\section{Premises and conventions}

A polishing tool processes wafers one after another on a single pad. Changing the pad has a cost, and keeping it raises the expected loss on each further wafer. The \emph{economic pad life} is the number of wafers per pad that makes the sum of these two costs per wafer least. It is derived from five premises.

\begin{description}
\item[P1. Age.] Every wafer receives the same polish. The pad age $x$ is measured in wafers and advances uniformly during a polish, so the $k$th wafer on a pad takes it from age $k-1$ to age $k$. The pad life $n$ is the age at which the pad is changed. It is fixed in advance and does not depend on how individual wafers turn out.

\item[P2. Change.] A change resets the age to zero, and every new pad ages by the same law. The expected cost $C>0$ of a change does not depend on the age of the old pad and is booked when the new pad is installed. It is
\begin{equation}\label{eq:C}
C=C_p+C_q+r\,t_d .
\end{equation}
Here $C_p$ is the price of the pad, $C_q$ the cost of the materials and measurements for requalification, $t_d$ the whole time out of production, requalification included, and $r$ the price of a unit of that time.

\item[P3. Ageing.] At age $x$ the expected loss, in excess of that at age zero, accrues at the rate
\begin{equation}\label{eq:rate}
\lambda(x)=a\,x
\end{equation}
per wafer, with a constant $a>0$.

\item[P4. Accounting.] All other costs amount to $b$ per wafer, independent of pad age and pad life. Costs add and are not discounted. The parameters $C$, $a$ and $b$ do not change with time.

\item[P5. Objective.] The quantity to be minimised is the expected cost per wafer processed, in the limit of many wafers.
\end{description}

The constant $b$ adds the same amount to the cost per wafer of every schedule. It cannot move the minimum and is left out of the costs below. With wafers counted as a unit, $C$ is a cost and $a$ is a cost per wafer squared. Hence $\sqrt{C/a}$ is a number of wafers and $\sqrt{aC}$ is a cost per wafer.

\section{Average cost per wafer}

\paragraph{One wafer.} By P1 and P3, the expected ageing loss of the $k$th wafer is the integral of \eqref{eq:rate} over its interval of age:
\begin{equation}\label{eq:lk}
\ell_k=\int_{k-1}^{k}a\,x\,dx=\frac{a}{2}\left[k^2-(k-1)^2\right]=a\left(k-\tfrac12\right).
\end{equation}
One model that gives \eqref{eq:lk} is a linearly rising risk of scrap. Let ageing spoil the $k$th wafer with probability $q(k-\frac12)$, and let a spoiled wafer cost $V$. The expected loss is the product of the two, so
\begin{equation}\label{eq:scrap}
a=qV ,
\end{equation}
for those $k$ at which $q(k-\frac12)\le 1$.

\paragraph{One pad.} The expectation of a sum is the sum of the expectations, whether or not the losses of different wafers are correlated. The differences of squares in \eqref{eq:lk} telescope, and the expected ageing loss over a life of $n$ wafers is
\begin{equation}\label{eq:L}
L(n)=\sum_{k=1}^{n}\ell_k=\frac{a n^2}{2}.
\end{equation}
Adding the change cost gives the expected cost of one pad,
\begin{equation}\label{eq:G}
G(n)=C+\frac{a n^2}{2},
\end{equation}
and dividing by the number of wafers it serves gives
\begin{equation}\label{eq:g}
g(n)=\frac{G(n)}{n}=\frac{C}{n}+\frac{a n}{2}.
\end{equation}
The first term is the change cost per wafer and falls with $n$. The second is the average ageing loss and rises with $n$. Its factor $\frac12$ arises because the rate climbs linearly from $0$ to $an$, so that its mean is half its final value.

\paragraph{Many pads.} Process $N$ wafers with a change after every $n$. Write $N=mn+j$ with whole numbers $m$ and $0\le j<n$. There are $m$ fully used pads and, if $j>0$, one partly used pad. The expected total cost is
\begin{equation}
K_N=m\,G(n)+G_{\mathrm{rest}},
\end{equation}
where $G_{\mathrm{rest}}=G(j)$ for $j>0$ and $G_{\mathrm{rest}}=0$ for $j=0$. From \eqref{eq:g}, $N g(n)=m\,G(n)+j\,g(n)$. Both $G_{\mathrm{rest}}$ and $j\,g(n)$ lie between $0$ and $G(n)$, the first because $G$ increases and the second because $j<n$. Their difference is therefore at most $G(n)$ in magnitude, and
\begin{equation}\label{eq:limit}
\left|\frac{K_N}{N}-g(n)\right|\le\frac{G(n)}{N}.
\end{equation}
The right side tends to zero as $N\to\infty$ at fixed $n$. Thus $g(n)$ is the objective of P5.

\paragraph{The age assigned to a wafer.} Equation \eqref{eq:lk} charges each wafer at the age of the pad in the middle of its polish. Suppose instead that the $k$th wafer is charged $a(k-1+\theta)$, where $\theta=0$ takes the age at the start of the polish and $\theta=1$ the age at its end. Each wafer then carries an extra $a(\theta-\frac12)$, and
\begin{equation}\label{eq:theta}
g_\theta(n)=\frac{C}{n}+\frac1n\sum_{k=1}^{n}a(k-1+\theta)=g(n)+a\left(\theta-\tfrac12\right).
\end{equation}
The shift does not depend on $n$, so the best life is the same for every $\theta$. The value of the minimum cost does move: a loss $ak$ on the $k$th wafer raises it by $a/2$. All costs below refer to $\theta=\frac12$.

\section{The square-root law}

First let $n$ be any positive real number; whole numbers are restored in Section~\ref{sec:whole}. Differentiating \eqref{eq:g},
\begin{equation}\label{eq:deriv}
g'(n)=-\frac{C}{n^2}+\frac{a}{2},\qquad g''(n)=\frac{2C}{n^3}>0 .
\end{equation}
The function is strictly convex and grows without bound as $n\to0$ and as $n\to\infty$. It therefore has a single minimum, at the zero of $g'$. Setting $C/n^2=a/2$ and taking the positive root gives the economic pad life,
\begin{equation}\label{eq:nstar}
n_*=\sqrt{\frac{2C}{a}} .
\end{equation}

\paragraph{Equal shares.} Substitute \eqref{eq:nstar} into each term of \eqref{eq:g}:
\begin{equation}\label{eq:balance}
\frac{C}{n_*}=C\sqrt{\frac{a}{2C}}=\sqrt{\frac{aC}{2}},\qquad
\frac{a n_*}{2}=\frac a2\sqrt{\frac{2C}{a}}=\sqrt{\frac{aC}{2}} .
\end{equation}
At the optimum the change cost per wafer equals the average ageing loss. Multiplying by $n_*$ gives $L(n_*)=C$: the pad is changed when its accumulated expected ageing loss has reached the cost of a change.

\paragraph{Minimum cost.} Adding the two equal terms,
\begin{equation}\label{eq:gstar}
g_*=g(n_*)=\sqrt{2aC}=a\,n_* .
\end{equation}
By \eqref{eq:rate}, the last form is $\lambda(n_*)$. At the moment of the change, the current rate of loss thus equals the average cost per wafer over the life of the pad.

\paragraph{Excess over the minimum.} Equation \eqref{eq:nstar} gives $C=an_*^2/2$. Inserting this in \eqref{eq:g} and subtracting \eqref{eq:gstar},
\begin{equation}\label{eq:square}
g(n)-g_*=\frac{a n_*^2}{2n}+\frac{an}{2}-a n_*=\frac{a\,(n-n_*)^2}{2n}.
\end{equation}
The right side is positive for every $n\ne n_*$, which shows directly that the minimum is global.

\paragraph{Scaling.} Multiplying $C$ by four doubles both the life and the minimum cost. Multiplying $a$ by four halves the life and doubles the minimum cost. Differentiating \eqref{eq:gstar} gives the worth of a small improvement in either parameter:
\begin{equation}\label{eq:sens}
\frac{\partial g_*}{\partial C}=\sqrt{\frac{a}{2C}}=\frac{1}{n_*},\qquad
\frac{\partial g_*}{\partial a}=\sqrt{\frac{C}{2a}}=\frac{n_*}{2}.
\end{equation}
Of two pad types with the same $b$, each run to its own $n_*$, the one with the smaller product $aC$ is cheaper per wafer. A type whose change cost is higher by a factor $f$ is therefore the better choice if its ageing coefficient is lower by more than the factor $f$.

\section{Cost of missing the optimum}

Let $u=n/n_*$. By \eqref{eq:balance} and \eqref{eq:gstar}, the change cost per wafer is $g_*/(2u)$ and the average ageing loss is $g_*u/2$. Their sum gives
\begin{equation}\label{eq:cosh}
\frac{g(n)}{g_*}=\frac12\left(u+\frac1u\right)=\cosh(\ln u),
\end{equation}
and their ratio is
\begin{equation}\label{eq:ratio}
\frac{an/2}{C/n}=u^2 .
\end{equation}
The relative penalty depends on $C$ and $a$ through $u$ alone. It is unchanged by $u\to1/u$, so half the economic life and twice the economic life both cost $\frac54\,g_*$. For equal differences in wafers the symmetry is lost. With $0<d<n_*$, equation \eqref{eq:square} gives the excess $ad^2/[2(n_*-d)]$ for a change $d$ wafers early, and the smaller excess $ad^2/[2(n_*+d)]$ for a change $d$ wafers late.

\paragraph{Tolerance window.} Allow a relative excess $\varepsilon>0$, that is, $g\le(1+\varepsilon)g_*$. Multiplying \eqref{eq:cosh} by $2u$ turns this condition into
\begin{equation}
u^2-2(1+\varepsilon)u+1\le0 .
\end{equation}
It holds between the two roots of the quadratic:
\begin{equation}\label{eq:window}
u_-\le\frac{n}{n_*}\le u_+,\qquad u_\pm=1+\varepsilon\pm\sqrt{\varepsilon(2+\varepsilon)} .
\end{equation}
The product of the roots is $1$, so $n_*$ is the geometric mean of the two ends of the window.

\paragraph{Wrong parameters.} Suppose the life is set by \eqref{eq:nstar} from estimates $\hat C$ and $\hat a$, while the true values are $C$ and $a$. Then $u=\sqrt\rho$ with $\rho=(\hat C/\hat a)/(C/a)$, and the true cost obeys
\begin{equation}\label{eq:wrong}
\frac{g}{g_*}=\frac12\left(\sqrt\rho+\frac{1}{\sqrt\rho}\right)=\frac{1+\rho}{2\sqrt\rho}.
\end{equation}
An error of a factor of two in $C/a$, in either direction, raises the cost by 6.1\%. A common factor of error in $\hat C$ and $\hat a$ leaves $\rho=1$ and costs nothing.

\section{Whole numbers of wafers}\label{sec:whole}

Now require that the pad be changed between wafers, so that $n=1,2,3,\dots$ The change in average cost on keeping the pad for one more wafer is, from \eqref{eq:g},
\begin{equation}\label{eq:diff}
g(n+1)-g(n)=\frac a2-\frac{C}{n(n+1)}=\frac a2\left[1-\frac{n_*^2}{n(n+1)}\right].
\end{equation}
This difference increases with $n$ and tends to $a/2>0$. It is negative while $n(n+1)<n_*^2$ and non-negative from then on. The best whole life $n_I$ is therefore the smallest positive integer with $n(n+1)\ge n_*^2$, which means
\begin{equation}\label{eq:bracket}
n_I(n_I-1)<\frac{2C}{a}\le n_I(n_I+1).
\end{equation}
If the equality holds, $n_I$ and $n_I+1$ cost the same. Since $n(n+1)=(n+\frac12)^2-\frac14$, the condition solves to
\begin{equation}\label{eq:nI}
n_I=\left\lceil\sqrt{\frac{2C}{a}+\frac14}-\frac12\right\rceil ,
\end{equation}
where $\lceil y\rceil$ is the smallest integer not below $y$. By \eqref{eq:bracket}, a new pad for every wafer is optimal when $C\le a$.

\paragraph{Rounding.} Let $n_*$ lie between the positive integers $j$ and $j+1$. By \eqref{eq:bracket} it is rounded down if $n_*\le\sqrt{j(j+1)}$ and up otherwise. The threshold is the geometric mean of the two neighbours, which lies below their arithmetic mean by
\begin{equation}
j+\tfrac12-\sqrt{j(j+1)}=\frac{1}{4\left[j+\frac12+\sqrt{j(j+1)}\right]}<\frac{1}{8j}.
\end{equation}
Rounding to the nearest integer picks the wrong neighbour when $n_*$ falls inside this interval. The interval is wider the fewer wafers a pad serves.

\paragraph{Cost of rounding.} Let $n_I\ge2$ and $u=n_I/n_*$. Dividing $n_I^2$ by the members of \eqref{eq:bracket} gives
\begin{equation}\label{eq:ubound}
\frac{n_I}{n_I+1}\le u^2<\frac{n_I}{n_I-1}.
\end{equation}
By \eqref{eq:ratio}, these are also the bounds on the ratio of the average ageing loss to the change cost per wafer. For whole wafers they take the place of the equality \eqref{eq:balance}.

Because $(n_I+1)/n_I<n_I/(n_I-1)$, both sides of \eqref{eq:ubound} are covered by $|\ln u|<\frac12\ln[n_I/(n_I-1)]$. The hyperbolic cosine increases with the magnitude of its argument, so \eqref{eq:cosh} yields
\begin{equation}\label{eq:bound}
1\le\frac{g(n_I)}{g_*}<\frac{2n_I-1}{2\sqrt{n_I(n_I-1)}}=\sqrt{1+\frac{1}{4n_I(n_I-1)}} .
\end{equation}
The last step uses $(2n_I-1)^2=4n_I(n_I-1)+1$. Thus $\sqrt{2aC}$ is a lower bound on the cost with whole wafers, and it is attained when $n_*$ is an integer.

\paragraph{Marginal rule.} For any sequence of losses $\ell_k$, linear or not, one more wafer adds $\ell_{n+1}$ to the cost $n\,g(n)$ of the pad. Hence
\begin{equation}\label{eq:marg}
g(n+1)=\frac{n\,g(n)+\ell_{n+1}}{n+1},\qquad
g(n+1)-g(n)=\frac{\ell_{n+1}-g(n)}{n+1}.
\end{equation}
The average falls as long as the next wafer is expected to lose less than the average so far. Under P3, the first $n$ with $\ell_{n+1}\ge g(n)$ is the best whole life $n_I$, by \eqref{eq:diff} and \eqref{eq:bracket}.

This rule shortens the range of ages over which P3 is needed. Suppose that \eqref{eq:lk} holds through wafer $n_I+1$ and that beyond it the losses merely do not decrease. By \eqref{eq:marg}, $g(n+1)$ is a weighted mean of $g(n)$ and $\ell_{n+1}$. If $n\ge n_I$ and $\ell_{n+1}\ge g(n)$, then
\begin{equation}\label{eq:induct}
g(n)\le g(n+1)\le\ell_{n+1}\le\ell_{n+2},
\end{equation}
so the same condition holds at $n+1$. It holds at $n_I$, and by induction $g$ does not decrease after $n_I$. The optimum is the same for every such continuation of the loss.

\section{Unequal pad lives}

So far every pad has had the same life. Let $m$ pads instead serve $n_1,\dots,n_m$ wafers, all fixed in advance, with $\sum_i n_i=N$. Since $g(n_i)\ge g(n_I)$ for every whole $n_i$, the expected total cost satisfies
\begin{equation}\label{eq:any}
K=\sum_{i=1}^{m}n_i\,g(n_i)\ge N\,g(n_I).
\end{equation}
No such schedule costs less than $g(n_I)$ per wafer. By \eqref{eq:limit}, the constant life $n_I$ reaches this value as $N\to\infty$, so it is optimal among all schedules fixed in advance.

The cost of unequal lives follows from \eqref{eq:G}. Let $\bar n=N/m$ be the mean life and $s^2=m^{-1}\sum_i(n_i-\bar n)^2$ the variance. Then $\sum_i n_i^2=m(\bar n^2+s^2)$, and
\begin{equation}\label{eq:var}
\frac KN=\frac{mC+\frac12 a\,m(\bar n^2+s^2)}{m\bar n}=g(\bar n)+\frac{a s^2}{2\bar n}.
\end{equation}
At a given mean life, scatter leaves the change cost per wafer as it is and adds $as^2/(2\bar n)$ to the ageing loss.

\section{The price of downtime}

In \eqref{eq:C} the price $r$ is a given parameter. It is fixed by the problem itself if P5 is replaced by the aim of greatest profit per unit time, with a demand for every wafer the tool can process. Let a wafer take the time $\tau>0$ and earn $w$, net of $b$ but before the ageing loss. Write $C_0=C_p+C_q>0$ for the direct cost of a change, and take $t_d>0$ and $n$ real. A pad then earns $wn-C_0-an^2/2$ in the time $\tau n+t_d$, so the profit rate is
\begin{equation}\label{eq:profit}
\Pi(n)=\frac{wn-C_0-\frac12an^2}{\tau n+t_d}.
\end{equation}
Assume $w>\sqrt{2aC_0}$. The numerator is $n\,[w-C_0/n-an/2]$, and by \eqref{eq:gstar} with $C_0$ in place of $C$ it is positive at $n=\sqrt{2C_0/a}$. The function $\Pi$ is continuous, negative at $n=0$ and negative for large $n$. It therefore has a positive maximum; call this maximum $r$.

For every $n>0$, the inequality $\Pi(n)\le r$ reads
\begin{equation}
wn-C_0-\tfrac12an^2\le r\,(\tau n+t_d),
\end{equation}
with equality at the most profitable life. Dividing by $n$ and rearranging,
\begin{equation}\label{eq:equiv}
\frac{C_0+r\,t_d}{n}+\frac{an}{2}\ge w-r\tau .
\end{equation}
The left side is $g(n)$ with the change cost \eqref{eq:C}. The right side does not depend on $n$ and is reached at the most profitable life, so that life minimises $g$ and obeys \eqref{eq:nstar}. Equating the minimum to \eqref{eq:gstar} gives
\begin{equation}\label{eq:r}
w-r\tau=\sqrt{2a\,(C_0+r\,t_d)} .
\end{equation}
At $r=0$ the left side exceeds the right. As $r$ grows the left side falls without bound and the right side rises, so there is a single positive root. The square-root law thus also maximises the profit rate, provided downtime is priced at the greatest profit rate of the tool.

\section{The role of linear ageing}

To see which conclusions rest on the linearity in P3, replace \eqref{eq:rate} by $\lambda(x)=Ax^p$ with $A>0$ and $p>0$, and keep $n$ real. Integration gives $L(n)=An^{p+1}/(p+1)$, so that
\begin{equation}
g_p(n)=\frac Cn+\frac{An^p}{p+1},\qquad
g_p'(n)=\frac{1}{n^2}\left[\frac{pA\,n^{p+1}}{p+1}-C\right].
\end{equation}
The bracket rises monotonically from $-C$ and crosses zero once. The minimum lies at that zero, where
\begin{equation}\label{eq:power}
n_p=\left[\frac{(p+1)\,C}{pA}\right]^{1/(p+1)},\qquad
\frac{C}{n_p}=p\,\frac{An_p^{\,p}}{p+1}.
\end{equation}
Adding the two terms of $g_p$ gives $g_p(n_p)=An_p^{\,p}=\lambda(n_p)$. The equality of the final rate of loss and the average cost therefore holds for every $p$. The change cost per wafer, however, is $p$ times the average ageing loss, and the life scales as $C^{1/(p+1)}$. Within this family, the equal shares and the square root each require $p=1$.

The results \eqref{eq:nstar}, \eqref{eq:balance} and \eqref{eq:gstar} hold under P1--P5 with $n$ real. For whole wafers the same premises give \eqref{eq:nI}, \eqref{eq:ubound} and \eqref{eq:bound} in their place.

\section{Illustration: a pad for silicon carbide wafers}

Consider a model of a pad that polishes silicon carbide wafers one at a time, with a high loss per spoiled wafer and a life of few wafers. All its parameters are assumed, and the results are those of the model. Costs are in an arbitrary currency unit, cu.

Assume a pad price $C_p=500$~cu, a requalification cost $C_q=400$~cu, and a downtime $t_d=4$~hours priced at $r=150$~cu per hour. For the ageing, assume the scrap model with a wafer value $V=4000$~cu and a scrap probability that rises by $q=0.01$ per wafer of pad age. Equations \eqref{eq:C} and \eqref{eq:scrap} give
\begin{equation}
C=1500\ \text{cu},\qquad a=40\ \text{cu per wafer}^2 .
\end{equation}

\paragraph{Real optimum.} From \eqref{eq:nstar} and \eqref{eq:gstar},
\begin{equation}
n_*=8.66\ \text{wafers},\qquad g_*=346.4\ \text{cu per wafer}.
\end{equation}
By \eqref{eq:balance}, the change cost and the average ageing loss each contribute 173.2~cu per wafer.

\paragraph{Whole wafers.} The ratio $2C/a=75$ lies between $n(n-1)=72$ and $n(n+1)=90$ for $n=9$. By \eqref{eq:bracket}, the best whole life is $n_I=9$ wafers. The table lists the terms of \eqref{eq:g} and the expected loss \eqref{eq:lk} of the next wafer, all in cu per wafer.

\begin{center}
\begin{tabular}{rrrrr}
\hline
$n$ & $C/n$ & $an/2$ & $g(n)$ & $\ell_{n+1}$ \\
\hline
6 & 250.0 & 120.0 & 370.0 & 260.0 \\
7 & 214.3 & 140.0 & 354.3 & 300.0 \\
8 & 187.5 & 160.0 & 347.5 & 340.0 \\
9 & 166.7 & 180.0 & 346.7 & 380.0 \\
10 & 150.0 & 200.0 & 350.0 & 420.0 \\
11 & 136.4 & 220.0 & 356.4 & 460.0 \\
12 & 125.0 & 240.0 & 365.0 & 500.0 \\
\hline
\end{tabular}
\end{center}

The last column first exceeds $g(n)$ at $n=9$, as the marginal rule \eqref{eq:marg} requires. The cost there is 346.7~cu per wafer. It lies 0.074\% above $g_*$, within the bound of 0.17\% from \eqref{eq:bound}. The ratio of the average ageing loss to the change cost per wafer is 1.080, between the limits 0.900 and 1.125 of \eqref{eq:ubound}.

The last wafer on the pad has a scrap probability of 8.5\%, and one more would have 9.5\%. The scrap model is thus admissible through wafer $n_I+1$. By \eqref{eq:induct}, the optimum stands for any non-decreasing loss at greater ages.

\paragraph{Latitude.} For a tolerance $\varepsilon=0.05$, equation \eqref{eq:window} admits lives from 6.3 to 11.9 wafers. Every whole life from 7 to 11 wafers therefore costs at most 5\% more than $g_*$.

The plot below shows $g(n)$ and its two terms against the pad life, taken as real, for $C=1500$~cu and $a=40$~cu per wafer$^2$. The falling change cost and the rising ageing loss cross at $n_*=8.66$ wafers, where their sum is least. The minimum is shallow and lopsided: the sum stays below the line $(1+\varepsilon)g_*$ from 2.3 wafers before $n_*$ to 3.2 wafers after it.

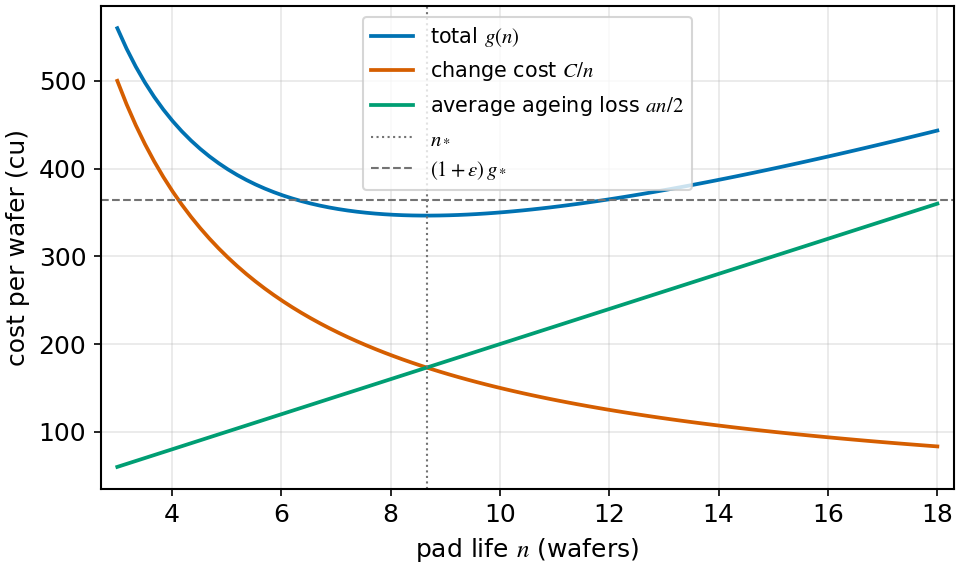

If downtime and requalification are left out of the estimate, so that $\hat C=C_p$, then $\rho=0.333$ and \eqref{eq:nstar} gives a life of 5.0 wafers, below this window. By \eqref{eq:wrong}, the true cost of that schedule is 400.0~cu per wafer, or 15.5\% above the minimum $\sqrt{2aC}$.